# When a uniform suppressor layer on nickel breaks into stripes

Dear colleague,

A partly covered nickel film can be stable against every uniform disturbance and still be unstable against stripes of finite width. The bath resistance restores the mean coverage, but its hold weakens as the stripes get narrower. Below I set this up as a problem for a model nickel film with polyethyleneimine (PEI) as suppressor, derive the growth rate of each stripe pattern, and put in numbers.

## The problem

A planar nickel film lies at $z=0$ under a bath of conductivity $s$ and thickness $L$. The metal has one potential $\phi_M$, and the plane $z=L$ is held at a fixed potential. PEI covers a fraction $q(x,t)$ of the film.

**Signs.** Cathodic current density $j$, flowing from the bath into the film, is positive. The driving voltage $E$ is the bath potential just above the film minus $\phi_M$, counted from its value in the working state. Thus $E=0$ in that state, and a larger $E$ drives deposition harder.

**Kinetics.** The coverage obeys

$$\frac{\partial q}{\partial t}=g(q,E)+D_s\frac{\partial^2 q}{\partial x^2},\qquad g=k_a(1-q)-k_b\,q\,e^{-\gamma q+E/w}.$$

The first term of $g$ is adsorption on free sites. The second is breakdown of the suppressor, which the voltage speeds up and which neighbouring PEI slows down through $\gamma$. Metal is deposited on the free sites:

$$j=j_s(1-q)\,e^{E/b}.$$

**Given working state.**

- coverage $q_0$ = 0.6
- current density $j_0$ = 10 mA cm⁻²
- bath thickness $L$ = 10 mm

**Assumed model parameters.**

- bath conductivity $s$ = 5 S m⁻¹
- adsorption rate $k_a$ = 0.5 s⁻¹
- interaction parameter $\gamma$ = 6
- breakdown voltage scale $w$ = 40 mV
- deposition voltage scale $b$ = 60 mV
- surface diffusivity $D_s$ = 1 µm² s⁻¹

The constants $k_b$ and $j_s$ follow from the working state.

**Premises.** The bath has uniform composition and conductivity. Charging of the double layer is neglected, so the potential follows the coverage at once. The film is laterally unbounded and its surface is treated as flat at $z=0$.

**Questions.**

1. At what rate does a small coverage pattern of wavenumber $p$ grow?
2. Is the working state stable against uniform disturbances?
3. Which wavelengths grow, which grows fastest, and how quickly?
4. How large would $D_s$ have to be to suppress all patterns?

## 1. The growth rate

**What the bath does.** Let the coverage be $q_0+q_1\cos(px)\,e^{\lambda t}$, with small $q_1$. The driving voltage and current then change by $E_1$ and $j_1$ times the same factor. In the bath, the change of potential satisfies Laplace's equation and vanishes at $z=L$. Leaving out the factor $e^{\lambda t}$, it is

$$\phi_1=E_1\cos(px)\,\frac{\sinh[p(L-z)]}{\sinh(pL)}.$$

Current into the film is $s\,\partial\phi/\partial z$ at $z=0$. Hence $j_1=-s\,p\coth(pL)\,E_1$, or

$$E_1=-R_p\,j_1,\qquad R_p=\frac{\tanh(pL)}{s\,p}.$$

$R_p$ is an area resistance. For $p\to0$ it becomes $L/s$, the resistance of the full bath layer.

**What the film does.** Subscripts $q$ and $E$ on $g$ and $j$ denote partial derivatives in the working state. In particular, $j_E$ is the slope at frozen coverage. To first order,

$$j_1=j_q q_1+j_E E_1,\qquad \lambda q_1=(g_q-D_sp^2)\,q_1+g_E E_1.$$

Inserting $j_1$ into the bath relation gives

$$E_1=-\frac{R_p\,j_q}{1+R_p\,j_E}\,q_1,$$

and therefore

$$\lambda=g_q-\frac{R_p\,j_q\,g_E}{1+R_p\,j_E}-D_sp^2.$$

**Using the steady curve.** Along the curve of steady states, $g(q,E)=0$ and hence $dq/dE=-g_E/g_q$. The slope of the steady current curve is

$$J=\frac{dj}{dE}=j_E-\frac{j_q\,g_E}{g_q}.$$

Replacing $j_qg_E$ by $g_q(j_E-J)$ yields the dispersion relation:

$$\boxed{\lambda(p)=g_q\,\frac{1+R_pJ}{1+R_pj_E}-D_sp^2}$$

The form with $j_qg_E$ shows why the pattern is Turing-like. A positive $g_q$ amplifies a coverage excess on the spot. In this model $j_q$ and $g_E$ are both negative, so the middle term opposes the excess: more PEI means less current, less ohmic loss, a larger driving voltage and faster breakdown. This restoring action passes through the bath and fades with $R_p$ at large $p$.

**There is at most one growing band.** Take $g_q>0$, $J<0$ and $j_E>0$, and write $P=p^2$. The expansion of the hyperbolic cotangent gives

$$\frac1{R_p}=\frac sL\left[1+2\sum_{n=1}^{\infty}\frac{P}{P+n^2\pi^2/L^2}\right].$$

Every term of the sum increases with $P$ and is concave in $P$. The growth rate can be written

$$\lambda=g_q\left[1-\frac{j_E-J}{1/R_p+j_E}\right]-D_sP.$$

The bracket is an increasing, concave function of $1/R_p$, so $\lambda$ is concave in $P$. It therefore has a single maximum, and the wavenumbers with $\lambda>0$, if there are any, form one band.

## 2. The working state and its uniform stability

**Constants.** Setting $g=0$ at $q=q_0$, $E=0$ gives

$$k_b=\frac{k_a(1-q_0)\,e^{\gamma q_0}}{q_0},\qquad j_s=\frac{j_0}{1-q_0}.$$

Their values are $k_b$ = 12.2 s⁻¹ and $j_s$ = 25 mA cm⁻².

**Derivatives of the coverage rate.** In the steady state, the breakdown factor $k_be^{-\gamma q_0}$ equals $k_a(1-q_0)/q_0$. Differentiation then gives

$$g_q=k_a\left[\gamma(1-q_0)-\frac1{q_0}\right],\qquad g_E=-\frac{k_a(1-q_0)}{w}.$$

With numbers:

- $g_q$ = 0.5 s⁻¹ × (6 × 0.40 − 1/0.6) = 0.367 s⁻¹
- $g_E$ = −(0.5 s⁻¹ × 0.40)/(40 mV) = −5 V⁻¹ s⁻¹

**Derivatives of the current.** From $j=j_s(1-q)e^{E/b}$,

$$j_q=-\frac{j_0}{1-q_0},\qquad j_E=\frac{j_0}{b}.$$

With numbers:

- $j_q$ = −(10 mA cm⁻²)/0.40 = −250 A m⁻²
- $j_E$ = (10 mA cm⁻²)/(60 mV) = 1670 S m⁻²

**Steady slope.** These values give

$J$ = 1670 S m⁻² − (−250 A m⁻²)(−5 V⁻¹ s⁻¹)/(0.367 s⁻¹) = −1740 S m⁻².

So $g_q>0$ and $J<0$. If $E$ itself were held fixed, a uniform coverage disturbance would grow at the rate $g_q$.

**The bath stabilises the uniform mode.** Here the potential is fixed at $z=L$, not at the film. With $R_0=L/s$,

$$\lambda(0)=g_q\,\frac{1+JL/s}{1+j_EL/s}.$$

The two dimensionless products are $JL/s$ = −3.48 and $j_EL/s$ = 3.33. Hence

$\lambda(0)$ = 0.367 s⁻¹ × (1 + (−3.48))/(1 + 3.33) = −0.210 s⁻¹.

The rate is negative: **the working state is uniformly stable**. The denominator is positive, so for $g_q>0$ and $J<0$ stability requires $L>s/|J|$. This minimum thickness is 2.87 mm at the chosen working state, and the bath exceeds it. In a thinner bath at the same working state, the uniform disturbance itself would grow.

## 3. Which stripes grow, and how fast

**The fastest mode.** For $pL$ large enough that $\tanh(pL)$ may be set to 1, $R_p=1/(sp)$ and

$$\lambda(p)=g_q\,\frac{sp+J}{sp+j_E}-D_sp^2.$$

At the maximum the derivative vanishes:

$$\frac{g_q\,s\,(j_E-J)}{(sp+j_E)^2}=2D_sp.$$

With $g_q(j_E-J)=j_qg_E$ this becomes

$$p\left(p+\frac{j_E}{s}\right)^2=p_0^3,\qquad p_0=\left(\frac{j_qg_E}{2sD_s}\right)^{1/3}.$$

For our data $p_0$ = 50 mm⁻¹. Write $p=Xp_0$ and $a=j_E/(sp_0)$ = 0.00667. The equation to solve is then $X(X+a)^2=1$, and its root is $X$ = 0.9956.

The fastest wavenumber is therefore $p_*$ = 49.8 mm⁻¹, with wavelength

$2\pi/p_*$ = **126 µm**.

At this wavenumber $p_*L$ = 498, and $1-\tanh(p_*L)$ is below one part in a million. This justifies setting the hyperbolic tangent to 1.

**Its growth rate.** The boxed relation gives $\lambda(p_*)$ = **0.359 s⁻¹**. The amplitude grows by a factor $e$ in $1/\lambda(p_*)$ = 2.78 s, and tenfold in $\ln(10)/\lambda(p_*)$ = 6.41 s, as long as the linear equations apply.

The wavelength $2\pi/p$ is varied in the plot of the boxed relation, with $L$ = 10 mm, $D_s$ = 1 µm² s⁻¹ and the other parameters held at the values listed in the problem. The growth rate is positive in a single band, with a broad maximum around the marked fastest mode, and negative for both longer and shorter wavelengths.

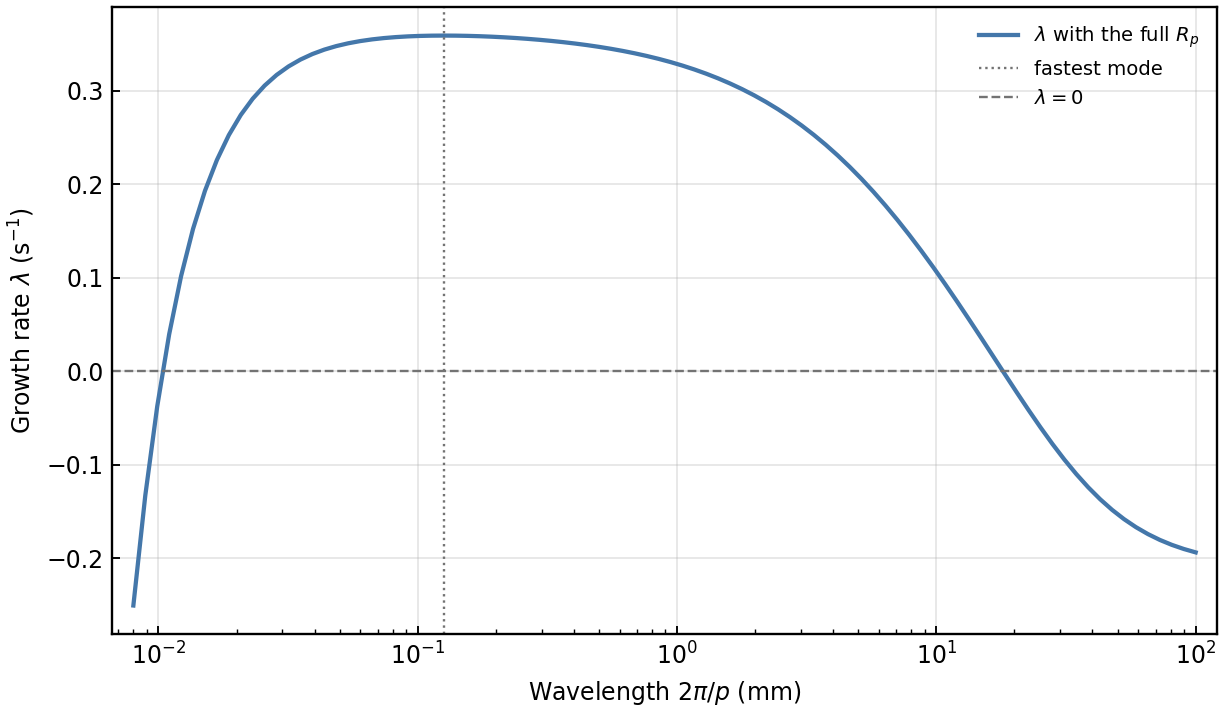

**The growing band.** Solving $\lambda(p)=0$ with the full $R_p$ gives two wavenumbers:

- lower edge: $p$ = 0.348 mm⁻¹, wavelength 18.1 mm
- upper edge: $p$ = 605 mm⁻¹, wavelength 10.4 µm

All stripes between these two wavelengths grow. Longer ones are restored through the bath, and shorter ones are erased by surface diffusion. Five chosen wavelengths show the change of sign at either end:

| Wavelength (mm) | Growth rate $\lambda$ (s⁻¹) |
|---:|---:|
| 40 | −0.129 |
| 4 | 0.235 |
| 0.4 | 0.351 |
| 0.04 | 0.340 |
| 0.004 | −2.10 |

**What the stripes carry.** Eliminating $E_1$ from the current gives

$$j_1=\frac{j_q}{1+R_pj_E}\,q_1.$$

Since $j_q<0$, current and coverage vary in opposite phase. The PEI-rich stripes are the more passive ones, and the stripes between them are the more active ones. For a coverage amplitude $q_1$ = 0.01 in the fastest mode, the current amplitude is $j_1$ = −0.248 mA cm⁻².

## 4. How much surface diffusion would suppress the pattern?

A growing mode exists if, for some $p$, the first term of $\lambda$ exceeds $D_sp^2$. The threshold is therefore

$$D_c=\max_{p>0}\;\frac{g_q}{p^2}\,\frac{1+R_pJ}{1+R_pj_E}.$$

This maximum is positive and lies at finite $p$. The expression is negative at small $p$, because the uniform mode is stable. It becomes positive once $R_p|J|<1$, and it returns to zero as $p\to\infty$.

Numerical maximisation with the full hyperbolic tangent gives $pL$ = 5.62 and

$D_c$ = **0.00277 cm² s⁻¹**.

The assumed $D_s$ is 1.00 × 10⁻⁸ cm² s⁻¹, which lies below the threshold. At $D_s=D_c$ the marginal pattern has a wavelength of 11.2 mm. For $D_s>D_c$, every mode decays.

## The answer in brief

For these assumed parameters, the uniform disturbance decays at the rate 0.210 s⁻¹, while stripes with a wavelength of 126 µm grow at 0.359 s⁻¹. The same film is thus uniformly stable and unstable to an active-passive pattern. The three conditions are $g_q>0$ with $J<0$, a bath thicker than $s/|J|$, and a surface diffusivity below $D_c$.